# Inferring the smallest detectable particle of an intracavity laser counter

## Model

An optical counter detects a particle as a pulse above the light scattered by the carrier gas. Here nitrogen flows through a linearly polarized beam of wavelength $\lambda$ inside a laser cavity. The results hold under these premises:

- The gas is ideal, with number density $n=p/(k_BT)$ at pressure $p$ and temperature $T$.
- The irradiance $I$, summed over both directions and averaged over the standing-wave fringes, is steady and uniform in the viewed volume $V$.
- One particle at a time crosses $V$, and the counting gate coincides with its transit time $\tau$.
- Molecules and particles scatter as isotropic induced dipoles, so they share one angular pattern and one probability $\eta$ that a scattered photon is counted.
- The mean molecular intensities add, the counts are Poisson distributed, and the electronics add no noise.

Consider a sphere of diameter $d\ll\lambda$ and real refractive index $m$, with the index of the gas set to 1. Its Rayleigh differential cross-section is $(2\pi/\lambda)^4(d/2)^6K^2\sin^2\theta$, where $K=(m^2-1)/(m^2+2)$ and $\theta$ is measured from the polarization. Integration over all directions gives

$$\sigma_p=Cd^6,\qquad C=\frac{2\pi^5K^2}{3\lambda^4}.$$

## The molecular limit

Define the detected fluence $F=\eta I\tau\lambda/(hc)$, the counts per gate per unit cross-section. With molecular cross-section $\sigma_m$, the mean particle signal $S$ and the mean background $B$ are

$$S=F\sigma_p,\qquad B=B_0+B_m,\qquad B_m=FnV\sigma_m, \tag{1}$$

where $B_0$ counts stray light. Subtracting the mean background leaves its shot noise, of standard deviation $\sqrt B$. We define detection by $S\ge k\sqrt B$, with $k$ the required signal-to-noise ratio. Setting $B_0=0$ gives the molecular limit:

$$\sigma_{p,\min}=k\sqrt{\frac{nV\sigma_m}{F}},\qquad d_{\min}=\left(\frac kC\right)^{1/6}\left(\frac{nV\sigma_m}{F}\right)^{1/12}. \tag{2}$$

## The data

The counter runs at $\lambda$ = 633 nm and $T$ = 300 K, with $k$ = 5. Its working pressure is $p_2$ = 100 kPa (1 bar). A second background reading is taken at $p_1$ = 20 kPa, with $F$, $V$ and $B_0$ held fixed.

The following readings were made up for this exercise and rounded as data are. Their standard uncertainties are independent, and the operating conditions are treated as error-free.

| Reading | Value | Relative uncertainty |
|---|---|---|
| Mean background $B_1$ at $p_1$ | 1.92 × 10⁶ counts per gate | 1% |
| Mean background $B_2$ at $p_2$ | 7.95 × 10⁶ counts per gate | 1% |
| Mean net signal $S_c$ of calibration spheres | 9.8 × 10⁴ counts | 2% |
| Diameter $d_c$ of these spheres | 80 nm | 2% |

We assume $m$ = 1.6 for the spheres and $\sigma_m$ = 2.5 × 10⁻²⁷ cm² for the model nitrogen. The inferred values belong to this model.

**Find $B_0$, $F$, $V$ and $d_{\min}$ at the working pressure, with their uncertainties.**

## Inversion

By (1), the background is linear in pressure. With $r=p_1/p_2$ and $B_m$ taken at $p_2$, the readings are $B_1=B_0+rB_m$ and $B_2=B_0+B_m$. Therefore

$$B_m=\frac{B_2-B_1}{1-r},\qquad B_0=\frac{B_1-rB_2}{1-r}.$$

The spheres, of cross-section $Cd_c^6$ = 3.90 × 10⁻¹³ cm², fix the fluence. The molecular background then fixes the volume:

$$F=\frac{S_c}{Cd_c^6},\qquad V=\frac{B_m}{Fn\sigma_m}, \tag{3}$$

with $n$ = 2.41 × 10¹⁹ cm⁻³. Inserting (3) into (2) gives

$$d_{\min}=d_c\left(\frac{k\sqrt{B_m}}{S_c}\right)^{1/6}. \tag{4}$$

Both $C$ and $\sigma_m$ have cancelled. For particles with the index of the calibration spheres, $d_{\min}$ is thus independent of the two assumed parameters. The fluence depends on $m$, and the volume on both $m$ and $\sigma_m$.

## How the errors carry through

We work to first order, with the assumed parameters fixed. Write $u$ for a standard uncertainty and $e$ for a relative one. Independent contributions add in quadrature, so

$$u(B_m)=\frac{\sqrt{u^2(B_1)+u^2(B_2)}}{1-r},\qquad u(B_0)=\frac{\sqrt{u^2(B_1)+r^2u^2(B_2)}}{1-r}.$$

Logarithmic differentiation of (3) and (4) gives

$$\delta\ln F=\delta\ln S_c-6\,\delta\ln d_c,\qquad \delta\ln V=\delta\ln B_m-\delta\ln F,$$

$$\delta\ln d_{\min}=\delta\ln d_c+\tfrac1{12}\,\delta\ln B_m-\tfrac16\,\delta\ln S_c.$$

Let $e_c$, $e_S$ and $e_m$ belong to $d_c$, $S_c$ and $B_m$. The relative uncertainties of $F$, $V$ and $d_{\min}$ are then

$$e_F^2=e_S^2+36e_c^2,\qquad e_V^2=e_m^2+e_F^2,\qquad e_d^2=e_c^2+\frac{e_m^2}{144}+\frac{e_S^2}{36}.$$

| Inferred quantity | Value | Relative uncertainty |
|---|---|---|
| $B_m$ | 7.54 × 10⁶ counts per gate | 1.4% |
| $B_0$ | 4.1 × 10⁵ counts per gate | 7.6% |
| $F$ | 2.5 × 10¹⁷ cm⁻² | 12% |
| $V$ | 0.50 mm³ | 12% |
| $d_{\min}$ | 57.7 nm | 2.0% |

The sphere diameter supplies 97% of the variance of $d_{\min}$, so it is the reading to improve first.

The errors of $F$ and $V$ are anticorrelated: the covariance of their logarithms is $-e_F^2$. Propagating them through (2) gives $e_d^2=(e_V^2+e_F^2+2e_F^2)/144$, which equals the expression above. Treating them as independent would drop the last term and understate $e_d$ as 1.4%.

## Consequences for the counter

Including stray light multiplies $d_{\min}$ by $(B_2/B_m)^{1/12}$, an increase of 0.44%. This is smaller than $e_d$, so neglecting stray light changes $d_{\min}$ by less than its standard uncertainty.

The pressure $p$ is varied in the figure, with $F$, $V$ and $B_0$ held at their inferred values and $T$ = 300 K, to compare the molecular limit $d_{\min}\propto p^{1/12}$ with the limit that includes stray light. The two nearly coincide at the working pressure but separate as $p$ falls. Below 5.5 kPa, stray light exceeds the molecular background, and $d_{\min}$ levels off toward 45.3 nm.

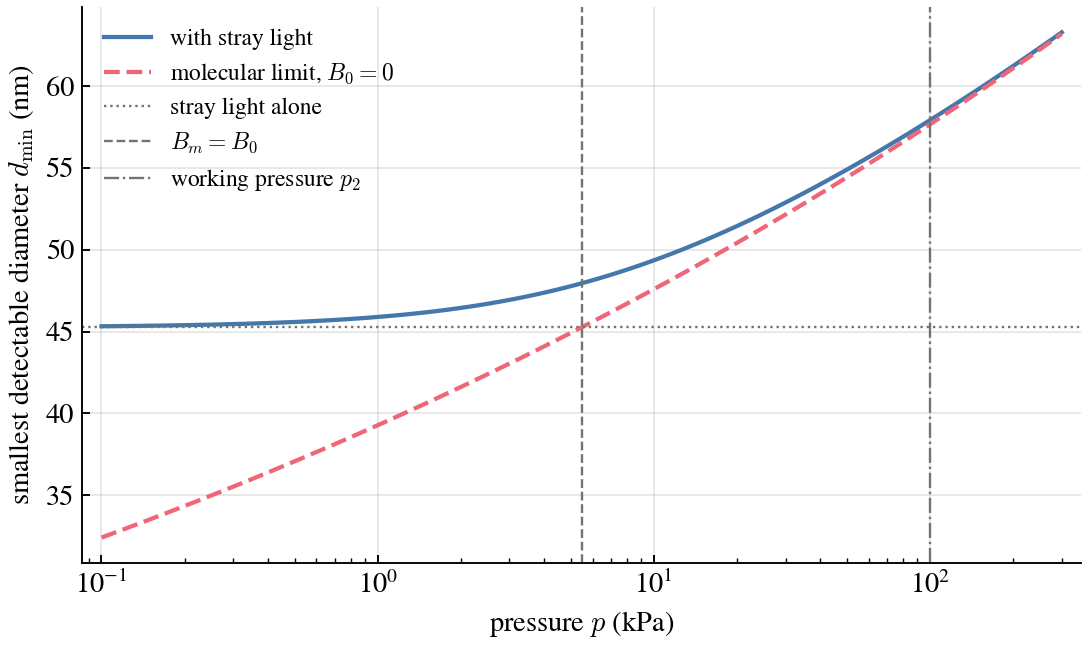

By (2), $d_{\min}\propto(nV/F)^{1/12}$. At fixed geometry, pressure and irradiance, a tenfold sample flow shortens $\tau$ and lowers $F$ tenfold, which raises the limit to 69.8 nm. Operating at $p_1$ with unchanged $F$ and $V$ lowers the molecular limit to 50.4 nm. Halving the limit requires $F/(nV)$ to grow by a factor of $2^{12}$ = 4096.